## Uncorrelated hops: the assumption and its first correction

Let a particle hop between equivalent sites of a Bravais lattice, and let $w_{\mathbf r}$ be its rate for the jump vector $\mathbf r$, with $w_{\mathbf r}=w_{-\mathbf r}$. If successive hops are uncorrelated, its diffusion tensor is

$$D^{(0)}_{ij}=\frac12\sum_{\mathbf r}w_{\mathbf r}\,r_i r_j .$$

This symmetric tensor is invariant under the point group of the crystal. It is therefore isotropic in a cubic crystal and has two independent values in a uniaxial one.

### Where the assumption enters

The tensor is defined by the long-time limit $D_{ij}=\lim_{t\to\infty}\langle R_iR_j\rangle/2t$, where $\mathbf R=\sum_n\mathbf r_n$ is the sum of the jumps made in time $t$. The product splits into two parts:

$$\langle R_iR_j\rangle=\Big\langle\sum_n r_{n,i}r_{n,j}\Big\rangle+\Big\langle\sum_{n\neq m}r_{n,i}r_{m,j}\Big\rangle .$$

A jump $\mathbf r$ occurs $w_{\mathbf r}t$ times on average, so the first part gives $D^{(0)}_{ij}$. For uncorrelated hops each term of the second part factorises into mean jumps, and these vanish because $w_{\mathbf r}=w_{-\mathbf r}$. The assumption enters here, in the cross terms.

### Vacancy and labelled atom in InP

The In sublattice of zinc-blende InP is fcc. Let $a$ be the cubic lattice constant. The model lets a vacancy exchange with each of its 12 nearest In neighbours at the same rate $w$. The jump vectors are $\mathbf r=(a/2)\mathbf e$, with $\mathbf e$ of the type $(\pm1,\pm1,0)$ and its permutations.

After every exchange the vacancy again has 12 equal choices. Its hops are uncorrelated, and its diffusion coefficient is $D_v=wa^2$ without correction.

Now label one In atom without changing its exchange rate. Let a small fraction $x_v$ of the In sites be vacant, with independent vacancies. The labelled atom makes each jump at the mean rate $x_vw$, so the uncorrelated formula gives $D^{(0)}=x_vwa^2$. After a jump $\mathbf r_n$, however, the vacancy that caused it sits at $-\mathbf r_n$ from the atom and can pull it back. The assumption fails for this atom.

### Summing the cross terms

Two mirror planes of the fcc walk contain $\mathbf r_n$, so the mean of the next jump lies along $\mathbf r_n$. Write it as $c\,\mathbf r_n$. A different vacancy arrives without a preferred direction and adds nothing to this mean in the dilute limit $x_v\to0$. Repeating the step gives the mean $c^m\mathbf r_n$ for the $m$-th later jump. Both orders of each pair count, hence

$$D=f\,D^{(0)},\qquad f=1+2\sum_{m=1}^{\infty}c^m=\frac{1+c}{1-c}.$$

The shortest way back is an immediate reversal. It has probability $1/12$ and reverses the jump, so it contributes $c_1=-1/12$. To first order in the number of vacancy jumps after $\mathbf r_n$,

$$f\simeq1+2c_1=1-\frac{2}{12}=\frac56 .$$

The first correction thus lowers the diffusion coefficient of the labelled atom by 16.7 percent.

### All return paths

Measure positions in units of $a/2$, with the labelled atom at the origin. Let $\mathbf H(\mathbf s)$ be the mean next jump of the atom caused by a vacancy now at $\mathbf s$, counted as zero if the vacancy escapes. With $\mathbf H(\mathbf 0)=\mathbf 0$,

$$\mathbf H(\mathbf s)-\frac1{12}\sum_{\mathbf e}\mathbf H(\mathbf s+\mathbf e)=\begin{cases}\mathbf s/12,&\mathbf s\ \text{a nearest neighbour},\\ \mathbf 0,&\text{otherwise}.\end{cases}$$

Since $\mathbf H$ is odd, the equation also holds at the origin. A Fourier transform solves it. For a nearest neighbour $\mathbf H(\mathbf s)=-c\,\mathbf s$; multiplying the $x$ component by $s_x$ and summing over the neighbours, with $\sum s_x^2=8$, gives

$$c=-\frac16\left\langle\frac{\sin^2k_x(\cos k_y+\cos k_z)^2}{1-\lambda}\right\rangle,$$

$$\lambda=\frac{\cos k_x\cos k_y+\cos k_y\cos k_z+\cos k_z\cos k_x}{3}.$$

The brackets denote the average over $0\le k_x,k_y,k_z\le\pi$. Expanding $1/(1-\lambda)$ in powers of $\lambda$ orders the return paths by length. The zeroth power reproduces $c_1=-1/12$. The first power gives $-1/72$: the vacancy has four two-jump paths, each of probability $1/144$, and each gives a next jump with cosine $-1/2$ relative to $\mathbf r_n$.

The integral over $k_x$ is elementary and leaves

$$c=-\frac1{2\pi^2}\int_0^\pi\!\!\int_0^\pi\frac{(\cos y+\cos z)^2}{3-\cos y\cos z+S}\,dy\,dz,$$

$$S=\sqrt{[4-(1+\cos y)(1+\cos z)]\,[4-(1-\cos y)(1-\cos z)]}.$$

Numerically $c=-0.1227$ and $f=0.7815$. All returns together lower $D$ by 21.9 percent, and the immediate reversal supplies 76.3 percent of this reduction. The factor $f$ contains neither $w$, $a$ nor $x_v$. In this model it multiplies the whole tensor, so the diffusion of the labelled In atom stays isotropic:

$$D_{ij}=f\,x_v\,w\,a^2\,\delta_{ij}.$$

The plot below shows $f=(1+c)/(1-c)$ and its linear form $1+2c$ against $c$, with vertical lines at $c_1$ for the immediate reversal and at the value of $c$ for all return paths. The first-order result $5/6$ is the linear form at $c_1$. At the full $c$ the linear form would give 0.755, which lies below the true $f$ because the higher powers of $c$ offset part of the reduction.

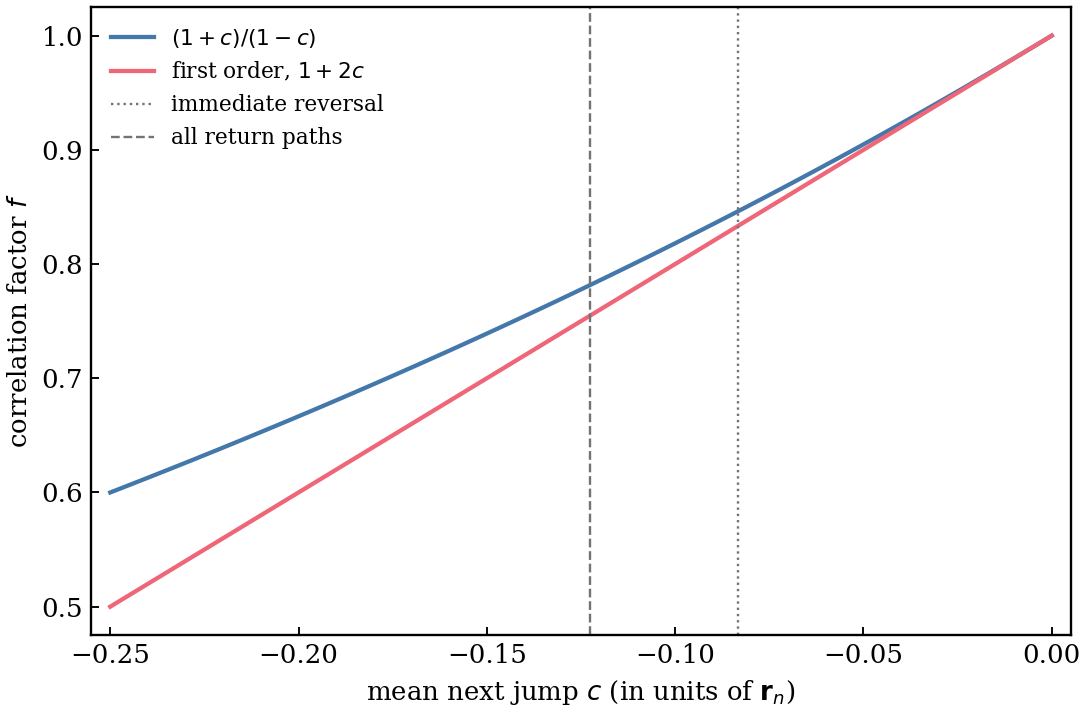

